Nitride-to-oxide nucleation ratio: inferring the work of adhesion from rate data

1. The problem

A selective epitaxy step has to grow silicon in the mask openings while the dielectric mask stays free of nuclei. Consider test wafers with fields of thermal SiO₂ and of Si₃N₄, exposed side by side to dichlorosilane (DCS), HCl and hydrogen at 800 °C, that is T = 1073.15 K. The nucleation rate J is the number of stable silicon nuclei that appear per unit area and time in the steady state. The subscripts ox and nit mark the two surfaces.

The driving force Δμ is the chemical potential of the silicon supplied by the gas minus that of the bulk crystal, per atom. It defines the supersaturation S through Δμ = kT ln S, where k is Boltzmann's constant. We take the gas as ideal and let the reaction SiH₂Cl₂ ⇌ Si + 2 HCl set this chemical potential on both dielectrics. With the equilibrium constant K_eq and partial pressures in units of the standard pressure,

S = K_eq p_DCS / p_HCl².   (1)

The following data were made for this exercise, and the rates are rounded to two figures.

S | J_ox (cm⁻² s⁻¹) | J_nit (cm⁻² s⁻¹)
1500 | 21 | 4.4 × 10⁴
2000 | 640 | 1.2 × 10⁶
2700 | 2.5 × 10⁴ | 2.4 × 10⁷
3600 | 5.4 × 10⁵ | 2.1 × 10⁸
5000 | 8.5 × 10⁶ | 3.3 × 10⁹

Each ln J carries an independent Gaussian error of standard deviation σ = 0.15, rounding included. T and S count as free of error until Section 7. Every ± below denotes one standard deviation.

The nucleus has an assumed surface energy γ = 1.2 J/m² and an assumed volume per atom Ω = 0.02 nm³. All results belong to this model and these data, and are not measured properties of the two dielectrics.

We want the work of adhesion of silicon on each surface, the uncertainty of each value and of their difference, and the highest supersaturation that each mask tolerates.

2. From adhesion to nucleation rate

The model rests on four premises, which also set its range of validity.

(a) The nucleus is a spherical cap of unstrained silicon on a flat, rigid, uniform dielectric. It is treated as a continuum at every size, with isotropic γ.
(b) The contact line has no energy of its own, and the contact angle θ, measured inside the silicon, obeys Young's equation.
(c) The surface and interface energies and Ω do not depend on nucleus size or on S, and S > 1.
(d) The rate is J = K exp(−ΔG*/kT), where ΔG* is the maximum of the cap's free energy of formation. The prefactor K is independent of S and equal on both surfaces.

Let γ_s be the surface energy of the bare dielectric and γ_i the energy of its interface with silicon. The work of adhesion is the free energy per area needed to separate the two: W = γ + γ_s − γ_i. Young's equation, γ_s = γ_i + γ cos θ, turns this into

w ≡ W/γ = 1 + cos θ.   (2)

A cap with an angle between 0 and π therefore requires 0 < w < 2.

Write u = cos θ = w − 1. A cap with radius of curvature r has the free area 2πr²(1 − u), the base area πr²(1 − u²) and the volume (4π/3)r³f. Here f is the fraction of the full sphere that the cap fills:

f = (2 − 3u + u³)/4 = (1 + w)(2 − w)²/4.   (3)

Creating the free area costs γ per unit area. Covering the base costs γ_i − γ_s = −γu per unit area. Together they give

πr²γ[2(1 − u) − u(1 − u²)] = 4πr²γf.

Each atom in the cap lowers the free energy by Δμ. The surface and volume terms thus share the factor f:

ΔG(r) = f [4πr²γ − (4π/3)r³Δμ/Ω].   (4)

The derivative vanishes at r* = 2γΩ/Δμ, the same radius on both dielectrics. Inserting it gives the barrier

ΔG* = f(w) ΔG_hom,   ΔG_hom = 16πγ³Ω²/(3Δμ²),   (5)

where ΔG_hom is the barrier for a free sphere. The factor f runs from 1 at w = 0 to 0 at w = 2, and its downward slope is

g(w) ≡ −df/dw = (3/4) w (2 − w).   (6)

Since g is positive inside the interval, stronger adhesion means a lower barrier. Dividing the two rates cancels K and gives the nucleation ratio:

ln(J_nit/J_ox) = (ΔG_hom/kT) [f(w_ox) − f(w_nit)].   (7)

3. What the data can determine

Introduce the variable x = 1/(ln S)². Then ΔG_hom/kT = Ax, with

A = 16πγ³Ω²/[3(kT)³] = 3561.   (8)

With the reference rate J₁ = 1 cm⁻² s⁻¹, define y = ln(J/J₁) and c = ln(K/J₁). Premise (d) becomes two straight lines with a common intercept:

y_ox = c − A f_ox x,   y_nit = c − A f_nit x.   (9)

At each S, form the difference d = y_nit − y_ox and the mean m = (y_nit + y_ox)/2. They obey

d = Dx,   D = A(f_ox − f_nit),
m = c − Mx,   M = A(f_ox + f_nit)/2.   (10)

The first line is equation (7) again. It shows that ratio data, at however many supersaturations, supply a single number, D. For positive D, any f_nit between 0 and 1 − D/A has a partner f_ox that reproduces them. To separate the two adhesion values we also need M, which comes from the way the absolute rates change with S.

The transformed data are:

S | x | d | m
1500 | 0.01870 | 7.647 | 6.868
2000 | 0.01731 | 7.536 | 10.230
2700 | 0.01602 | 6.867 | 13.560
3600 | 0.01491 | 5.963 | 16.181
5000 | 0.01379 | 5.962 | 18.936

4. Fit and inversion

For independent Gaussian errors of equal size, the most likely parameters minimise the sum of squared residuals. Let e denote a residual, datum minus model. Because e_nit = e_m + e_d/2 and e_ox = e_m − e_d/2,

χ² = Σ(e_ox² + e_nit²)/σ² = Σ(2e_m² + e_d²/2)/σ²,   (11)

with sums over the five supersaturations. The d part contains D, and the m part contains c and M, so the two parts can be minimised separately. A bar denotes the average over the five points. We need

x̄ = 0.01614,   Q₀ = Σx² = 0.001318,   Q₁ = Σ(x − x̄)² = 1.497 × 10⁻⁵.

Setting the derivatives of χ² to zero gives

D = Σxd/Q₀ = 420.7,
M = −Σ(x − x̄)m/Q₁ = 2462.8,
c = m̄ + Mx̄ = 52.92.   (12)

The prefactor is K = 9.6 × 10²² cm⁻² s⁻¹. Ten data and three parameters leave seven degrees of freedom, for which χ² has the mean 7 and the standard deviation √14. The fit gives χ² = 6.8, within one standard deviation of that mean.

Solving the definitions in (10) for the barrier factors gives

f_ox = (M + D/2)/A = 0.751,
f_nit = (M − D/2)/A = 0.633.   (13)

Both lie between 0 and 1. Since f falls monotonically, each corresponds to one admissible w. To find it, put u = 2 sin φ in (3). The triple-angle identity for the sine gives f = (1 − sin 3φ)/2. The range −1 < u < 1 corresponds to |φ| < π/6, so 3φ lies on the principal branch of the arcsine:

w = 1 + 2 sin[(1/3) arcsin(1 − 2f)].   (14)

Equations (14) and (2) then give the inferred parameters.

Surface | w | θ (degrees) | W (J/m²)
oxide | 0.652 | 110.4 | 0.782
nitride | 0.821 | 100.3 | 0.986

The difference is ΔW = W_nit − W_ox = 0.204 J/m². At S = 2700, equation (7) multiplies f_ox − f_nit = 0.118 by ΔG_hom/kT = 57.0, so this difference makes nucleation on nitride 840 times as fast as on oxide.

The ratio data by themselves set a lower bound on ΔW. The slope g has its maximum, 3/4, at w = 1, so f_ox − f_nit cannot exceed (3/4)(w_nit − w_ox). Hence ΔW ≥ (4/3)γD/A = 0.189 J/m², which the full solution satisfies.

5. How the random errors carry through

The difference d has the variance 2σ², and the mean m has the variance σ²/2. Their covariance is half the difference between the variances of y_nit and y_ox, which is zero. D and M are therefore uncorrelated.

Each is a weighted sum of independent data, so its variance is the sum of the squared weights times the variance of one datum. The weights in (12) give

σ_D = σ√(2/Q₀) = 5.8,
σ_M = σ/√(2Q₁) = 27.4.   (15)

The line for d is anchored at the origin, so its lever arm is x itself. The line for m has a free intercept, so its lever arm is the spread of x. For these data σ_M is 4.7 times σ_D. At a fixed number of points, a wider spread of x raises Q₁ and reduces σ_M.

We carry these errors on to first order. By (6), a change δf shifts w by −δf/g. With (13),

δW_ox = −γ(δM + δD/2)/(A g_ox),
δW_nit = −γ(δM − δD/2)/(A g_nit),   (16)

where g_ox = 0.659 and g_nit = 0.726. On either surface the standard deviation is

σ_W = [γ/(Ag)] √(σ_M² + σ_D²/4).   (17)

The factor 1/g diverges as w approaches 0 or 2 and is smallest at w = 1. A given error in the barrier therefore does least harm at a right contact angle. For our data,

W_ox = 0.782 ± 0.014 J/m²,
W_nit = 0.986 ± 0.013 J/m².

Both lines of (16) contain the same δM, so the two errors are correlated. Their covariance divided by the product of their standard deviations is

ρ = (σ_M² − σ_D²/4)/(σ_M² + σ_D²/4) = 0.978.   (18)

To get the error of ΔW, subtract the two lines of (16) before squaring:

δΔW = (γ/A)[(1/g_ox − 1/g_nit) δM + (1/g_ox + 1/g_nit) δD/2].   (19)

The two terms are uncorrelated, so

σ_ΔW = (γ/A) √[(1/g_ox − 1/g_nit)² σ_M² + (1/g_ox + 1/g_nit)² σ_D²/4].   (20)

The result is

ΔW = 0.204 ± 0.003 J/m².

The difference is better determined than either value, because an error in M moves both values in the same direction. Adding the two separate errors in quadrature would ignore ρ and give 0.019 J/m², too large by a factor of 6.1.

6. Testing the equal prefactors

If the prefactors differ but remain independent of S, the line for d gains an intercept b = ln(K_nit/K_ox):

d = b + D′x.   (21)

In the line for m, the constant c becomes the mean of the two logarithmic prefactors, and the slope M is unchanged. Fitting (21) by least squares gives

D′ = Σ(x − x̄)d/Q₁ = 402,   b = d̄ − D′x̄ = 0.30.

The average d̄ and the slope D′ are uncorrelated because Σ(x − x̄) = 0. Their variances are 2σ²/5 and 2σ²/Q₁, so

σ_D′ = σ√(2/Q₁) = 55,
σ_b = σ√[2(1/5 + x̄²/Q₁)] = 0.89.   (22)

The intercept lies within one standard deviation of zero, so the data are compatible with premise (d). The same interval admits prefactor ratios from 0.56 to 3.3. Freeing the intercept also multiplies the error of the slope by √(Q₀/Q₁) = 9.4. The small error of D in Section 5 thus depends on accepting equal prefactors as a premise.

7. How the systematic errors carry through

Now revise one fixed input at a time, keep the tabulated rates, and follow the inferred W to first order.

Surface energy. The fit fixes the product Af on each surface, and A is proportional to γ³. Hence δf = −3f δγ/γ and δw = (3f/g) δγ/γ. Differentiating W = γw and using (3) and (6) gives

∂W/∂γ = w + 3f/g = w + (1 + w)(2 − w)/w = 1 + 2/w.   (23)

This factor is 4.07 on oxide and 3.44 on nitride.

Temperature and atomic volume. At fixed γ and S, a change in A gives δf = −f δA/A. Since A is proportional to Ω²/T³,

δW = γ(f/g)(2δΩ/Ω − 3δT/T).   (24)

Supersaturation scale. By (1), a revised K_eq multiplies every S by the same factor and adds a constant ε to every ln S. Each x moves by δx = −2ε x^(3/2). For points on the fitted lines, this is equivalent to keeping x and changing d by −D δx and m by +M δx. Inserting these changes in (12) gives

δD = 2εD Σx^(5/2)/Q₀,
δM = 2εM Σ(x − x̄)x^(3/2)/Q₁,   (25)

and (16) converts them to δW.

Prefactor ratio. If b is known and is not zero, it must be subtracted from every d before fitting the line through the origin. Then

δD = −b Σx/Q₀,   δM = 0.   (26)

The table gives the first-order shifts, in J/m², for four assumed trial revisions.

Revision | δW_ox | δW_nit | δΔW
γ raised by 2 % | 0.098 | 0.082 | -0.015
T raised by 5 K | -0.019 | -0.015 | 0.004
ln S raised by 0.1 | -0.051 | -0.041 | 0.010
K_nit/K_ox = 2 | 0.011 | -0.010 | -0.021

The revision of γ shifts each W by more than five times its random error. The first three revisions move both values in the same direction and partly cancel in ΔW. The prefactor revision moves them in opposite directions and produces the largest change of ΔW among the four.

More rate data of the same kind cannot fix γ, because (9) contains it through the products Af alone. Repeating steps (13) and (14) with two other assumed values gives parameter sets with the same fitted rates and the same χ². All entries are in J/m².

γ | W_ox | W_nit | ΔW
1.1 | 0.209 | 0.593 | 0.384
1.2 | 0.782 | 0.986 | 0.204
1.4 | 1.451 | 1.591 | 0.140

Two conclusions survive this ambiguity. First, f_ox must stay below 1 and scales as γ⁻³, so the best fit requires a surface energy above 1.09 J/m² at the assumed Ω. Second, D is positive and f is a decreasing function, so W_nit exceeds W_ox for every admissible γ.

8. The supersaturation each mask tolerates

Let the specification allow N_max = 1 × 10⁷ nuclei per cm² after a growth time t = 100 s. We take the steady rate to hold from the start and count nuclei without depletion or merging, so their density is Jt. The largest allowed y is then y_max = ln[N_max/(tJ₁)], and (9) gives

ln S_max = √[Af/(c − y_max)].   (27)

Here Af equals M + D/2 on oxide and M − D/2 on nitride. These are fitted quantities, so S_max does not depend on the assumed γ and Ω.

Both nucleation rates climb steeply with S, and the nitride reaches the allowed rate N_max/t = 1 × 10⁵ cm⁻² s⁻¹ well before the oxide does. The figure shows the tabulated rates at 800 °C on logarithmic axes, together with the fit of (9) with a common prefactor. Each curve crosses the allowed rate at its own S_max, which is 1597 on nitride and 3088 on oxide.

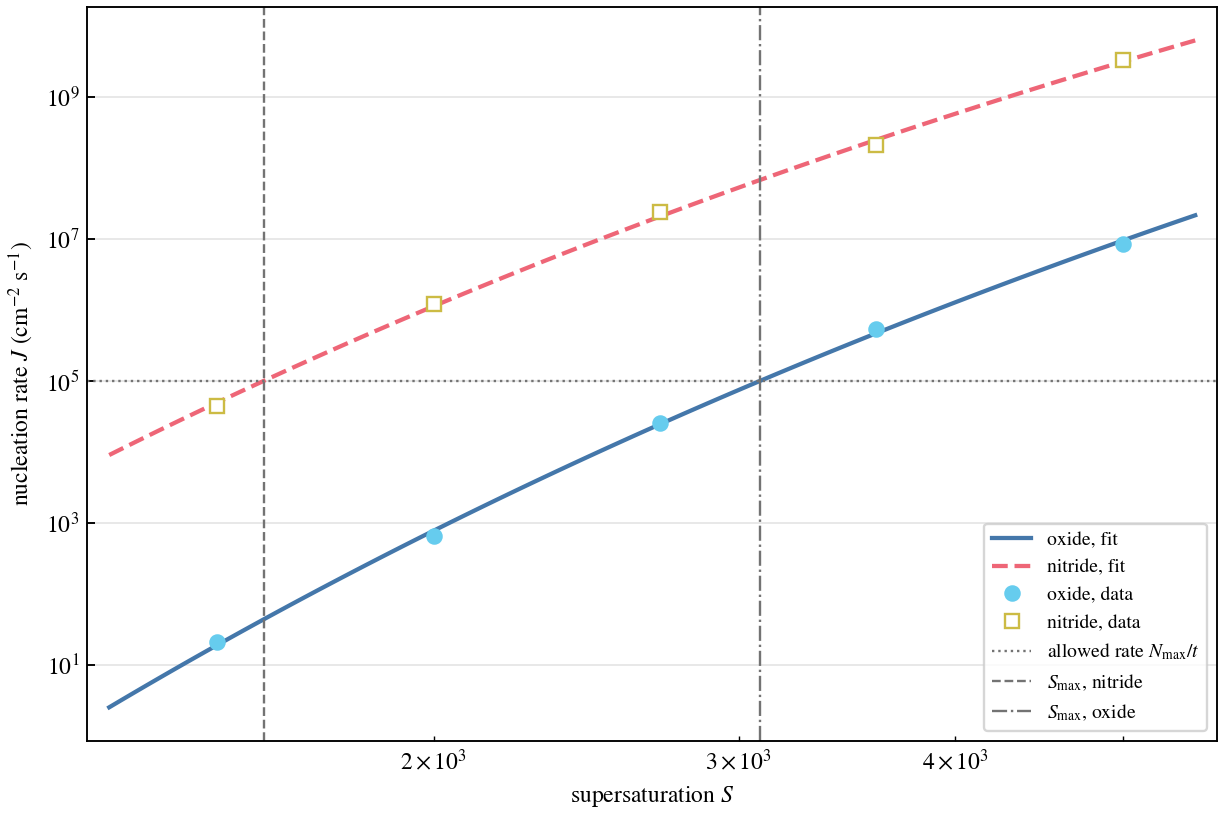

For its error, write the fitted lines as y = m̄ − M(x − x̄) ∓ Dx/2, with the upper sign for oxide. The estimates m̄, M and D are mutually uncorrelated, and m̄ has the variance σ²/10. Therefore

σ_y² = σ²/10 + (x − x̄)²σ_M² + x²σ_D²/4.   (28)

The slope that converts this into an error of ln S is

n* = ∂y/∂(ln S) = 2Af/(ln S)³.   (29)

By (8) and the expression for r*, this equals (4π/3)r*³f/Ω, the number of atoms in the critical cap. To first order the relative error of S_max is σ_y/n*, evaluated at the limit.

Mask | S_max | n* | σ_y | Relative error of S_max
oxide | 3088 | 10.3 | 0.068 | 0.66 %
nitride | 1597 | 11.2 | 0.094 | 0.84 %

Both limits lie inside the range of S covered by the data. On a wafer that exposes both dielectrics, the nitride sets the limit. By (1), moving from the oxide limit to the nitride limit at fixed temperature and DCS pressure requires raising the HCl pressure by the factor √(S_max,ox/S_max,nit) = 1.39.